# Why light lowers the ion threshold you read from a √E plot

Dear Marta,

When light alone removes material, the straight line through your etch rates against $\sqrt{E}$ reaches zero below the true ion threshold. The five problems below derive the size of this shift, follow it through a tailored bias, and apply it to GaAs in a Cl₂ plasma under ultraviolet light.

**Conventions.** $E$ is the numerical value, in electronvolts, of the ion energy at impact, so $\sqrt{E}$ is a pure number. The rate $R$ counts GaAs formula units removed per area and time. $G_i$ is the ion flux, and the pure number $A>0$ is the slope of the yield per ion against $\sqrt{E}$.

**Premises.** Light and ions remove material independently, so their rates add. The chlorine supply and the surface state are held fixed, so that $A$, the threshold $E_{th}$ and the light-driven rate $R_{ph}$ do not depend on $E$.

## Problem 1: The rate on both sides of the threshold

The yield per ion is $A(\sqrt{E}-\sqrt{E_{th}})$ above $E_{th}$ and zero below it. Find the total rate at every ion energy, and its slope against $\sqrt{E}$.

**Solution.** The ion-driven rate is the flux times the yield. Adding the light-driven rate gives

$$
R(E)=\begin{cases}R_{ph}, & E\le E_{th},\\[2pt] R_{ph}+A G_i\left(\sqrt{E}-\sqrt{E_{th}}\right), & E>E_{th}.\end{cases}
$$

Both branches equal $R_{ph}$ at $E_{th}$, so the rate is continuous there. Its slope against $\sqrt{E}$ jumps from zero to $AG_i$. The true threshold is therefore the position of a kink, and the rate at the kink is $R_{ph}$.

## Problem 2: The extrapolated threshold

You measure rates $R_1$ and $R_2$ at two different energies $E_1$ and $E_2$, both above $E_{th}$. You draw the straight line through them against $\sqrt{E}$ and extend it to zero rate. Where does it arrive, and what is the true rate there?

**Solution.** Call the signed intercept $x_0$. The line through the two points vanishes at

$$
x_0=\sqrt{E_1}-R_1\,\frac{\sqrt{E_2}-\sqrt{E_1}}{R_2-R_1}.
$$

Problem 1 gives $R_2-R_1=AG_i(\sqrt{E_2}-\sqrt{E_1})$, so the fraction equals $1/(AG_i)$. Inserting $R_1$ then yields

$$
x_0=\sqrt{E_{th}}-s,\qquad s=\frac{R_{ph}}{AG_i}.
$$

The measuring energies have dropped out. If $s\le\sqrt{E_{th}}$, the intercept is the square root of an apparent threshold energy:

$$
\boxed{\sqrt{E_{app}}=\sqrt{E_{th}}-\frac{R_{ph}}{AG_i}}
$$

The shift on the energy axis follows by squaring:

$$
E_{th}-E_{app}=s\left(2\sqrt{E_{th}}-s\right).
$$

If $s>\sqrt{E_{th}}$, then $x_0$ is negative. The line is still positive at $E=0$, and no apparent threshold energy exists. Squaring the negative intercept would give a positive number, but the line does not vanish at that energy.

The true rate at $E_{app}$ is $R_{ph}$, because $E_{app}\le E_{th}$. Below the threshold the line differs from the true rate by $AG_i(\sqrt{E}-\sqrt{E_{th}})$, which is negative. The extended line thus underestimates the etching at every energy below $E_{th}$. If there is no light-driven removal, $R_{ph}=0$ and the intercept falls on $\sqrt{E_{th}}$.

## Problem 3: A tailored bias and a gated lamp

The bias waveform now gives the ions energy $E$ during a fraction $d$ of each period and a fixed energy $E_{low}<E_{th}$ during the rest, with $0<d\le1$. The ion flux is $G_i$ in both phases. The lamp is on during a fraction $\ell$ of the period. The light-driven rate follows the lamp without delay: it equals $R_{ph}$ while the lamp is on and zero while it is off. You plot the period-averaged rate against $\sqrt{E}$ at fixed $d$ and $\ell$. Find the intercept.

**Solution.** For $E>E_{th}$ the ions contribute during the high phase and nothing during the low phase. The average over one period is

$$
\bar R=\ell R_{ph}+d\,AG_i\left(\sqrt{E}-\sqrt{E_{th}}\right).
$$

This is the line of Problem 2 with $R_{ph}$ replaced by $\ell R_{ph}$ and $AG_i$ by $d\,AG_i$. Its intercept is

$$
x_0(d,\ell)=\sqrt{E_{th}}-\frac{\ell}{d}\,s.
$$

Three consequences follow.

- With the lamp always on ($\ell=1$), shortening the high phase enlarges the shift as $1/d$, although neither the surface nor the light has changed.
- An apparent threshold above zero energy then requires $d>d_c$, with $d_c=s/\sqrt{E_{th}}$.
- With $\ell=d$ the intercept returns to its value for constant bias and constant light. The relative timing of lamp and bias does not matter, because the two rates add before the average is taken.

If the high-phase energy is also below $E_{th}$, the averaged rate is $\ell R_{ph}$ for every $d$.

## Problem 4: Recovering the true threshold

The lamp stays on. You have the signed intercepts $x_1$ and $x_2$ of two plots taken at different fractions $d_1$ and $d_2$. Find $E_{th}$ and $R_{ph}$ without measuring below the threshold. Then find $E_{th}$ from one plot and one rate measured below the threshold.

**Solution.** Multiply each intercept from Problem 3 by its own fraction:

$$
d_1x_1=d_1\sqrt{E_{th}}-s,\qquad d_2x_2=d_2\sqrt{E_{th}}-s.
$$

Subtraction removes $s$:

$$
\sqrt{E_{th}}=\frac{d_1x_1-d_2x_2}{d_1-d_2}.
$$

Subtracting the unmultiplied intercepts removes $\sqrt{E_{th}}$ instead. Since $x_1-x_2=s(d_1-d_2)/(d_1d_2)$,

$$
s=\frac{d_1d_2\,(x_1-x_2)}{d_1-d_2}.
$$

The slope of either plot, divided by its $d$, is $AG_i$, and $R_{ph}=AG_i\,s$. Negative intercepts are equally valid in these formulas, provided they keep their sign.

For the second route, draw a horizontal line at the rate measured below the threshold, which is $R_{ph}$. The sloping line reaches this height where $d\,AG_i(\sqrt{E}-\sqrt{E_{th}})=0$, hence at $E=E_{th}$. The threshold is read at the crossing with the plateau, and the crossing with zero gives $x_0$.

## Problem 5: GaAs in a Cl₂ plasma under ultraviolet light

A GaAs surface at 300 K faces a Cl₂ plasma with ion flux 2 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$. A lamp of wavelength 254 nm delivers 10 $\mathrm{mW\,cm^{-2}}$ to the surface. The model ties the light-driven removal to electron–hole pairs created across the band gap by single photons. It uses three assumed parameters:

- a removal yield of 0.02 formula units per incident photon,
- an ion-yield slope $A=$ 0.1,
- a true threshold of 16 eV.

Rates are taken at 50 eV and 100 eV, and the low phase of the bias gives 10 eV. Find the apparent threshold for constant bias, then for $d=$ 0.5 and $d=$ 0.25, with the lamp always on.

**Solution.** *The light-driven rate.* The photon energy is $hc/\lambda=$ 4.88 eV. The band gap is 1.42 eV at 300 K (compiled value, Wing 2021). The photon energy exceeds the gap, so energy conservation permits the pair creation that the model requires. With irradiance $I$ and yield $Y_{ph}$ per photon,

$$
R_{ph}=Y_{ph}\,\frac{I\lambda}{hc}.
$$

The photon flux is 1.28 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, and $R_{ph}=$ 2.56 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$.

*Constant bias.* Here $AG_i=$ 2.00 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, so $s=$ 1.28. With $\sqrt{E_{th}}=$ 4 the intercept is $x_0=$ 2.72, and

$$
E_{app}=\left(\sqrt{E_{th}}-s\right)^2
$$

gives 7.41 eV. The plot places the threshold 8.59 eV too low.

Take an ion energy of 12 eV, between the apparent and the true threshold. The extended line predicts 1.49 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$ there. The model's true rate is still $R_{ph}=$ 2.56 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$, all of it due to light.

*Tailored bias.* The low-phase energy lies below the threshold, so Problem 3 applies. The averaged rates, in $\mathrm{cm^{-2}\,s^{-1}}$, and the resulting intercepts are:

| $d$ | rate at 50 eV | rate at 100 eV | $x_0$ | $E_{app}$ (eV) |
|---|---|---|---|---|
| 1 | 8.70 × 10¹⁴ | 1.46 × 10¹⁵ | 2.72 | 7.41 |
| 0.5 | 5.63 × 10¹⁴ | 8.56 × 10¹⁴ | 1.44 | 2.08 |
| 0.25 | 4.09 × 10¹⁴ | 5.56 × 10¹⁴ | −1.11 | none |

The limiting fraction is $d_c=$ 0.320. The last row lies below it, so its line stays positive down to zero ion energy. Squaring its intercept would suggest a threshold of 1.24 eV, where the line has not vanished.

*Recovery.* Put the last two rows into the first formula of Problem 4, keeping the negative sign. The result is $\sqrt{E_{th}}=$ 4, hence $E_{th}=$ 16 eV, the threshold put into the model. The three different intercepts therefore belong to one and the same ion threshold.

All three lines cross at the true threshold, at the height $R_{ph}$, yet those for $d=1$ and $d=$ 0.5 reach zero at different points, and the one for $d=$ 0.25 stays positive down to zero ion energy. The plot shows the straight lines through the averaged rates against $\sqrt{E}$, extended below the threshold, with the lamp always on and the ion flux fixed at 2 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$. Below $E_{th}$ the true rate follows the horizontal line at $R_{ph}$ for every $d$.

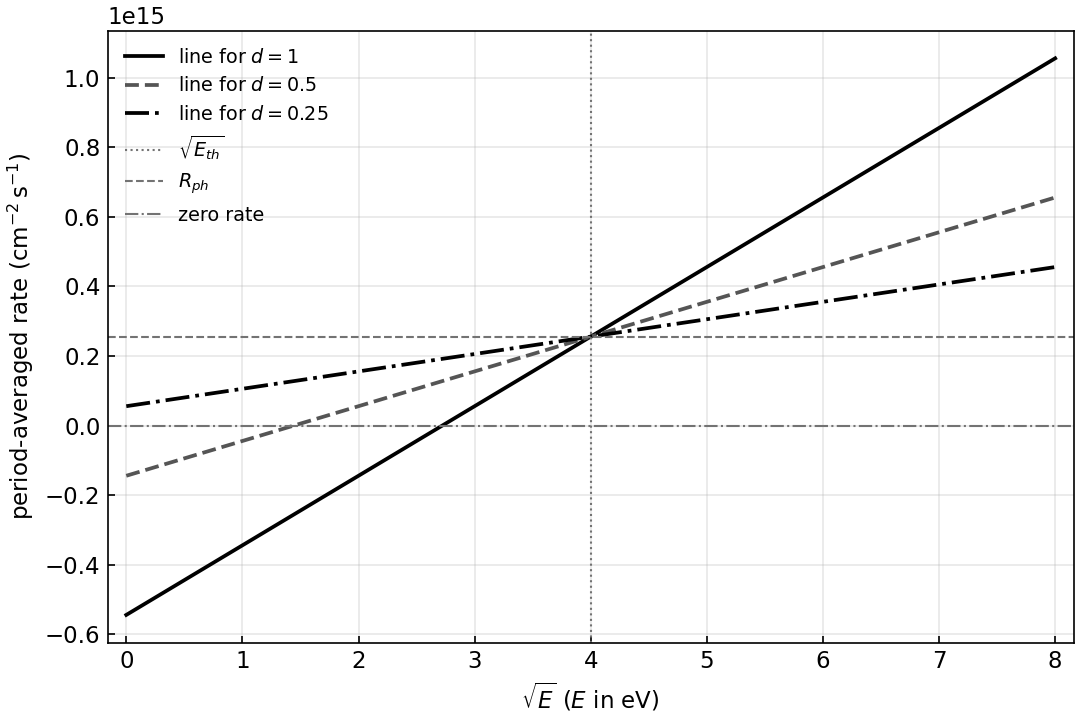

*Gated lamp.* If the lamp is on for the same fraction 0.5 of the period as the high bias, the intercept returns to 2.72 and the apparent threshold to 7.41 eV. The averaged rate below the true threshold is then 1.28 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$.

These energies and rates belong to the model with its assumed yields and threshold. For your own surface, two plots at different $d$ supply $E_{th}$, $AG_i$ and $R_{ph}$ under the opening premises, the yield law of Problem 1 and the bias conditions of Problem 3, with the lamp always on. One rate below the threshold tests these assumptions: it must equal the recovered $R_{ph}$.

Yours,
Henrik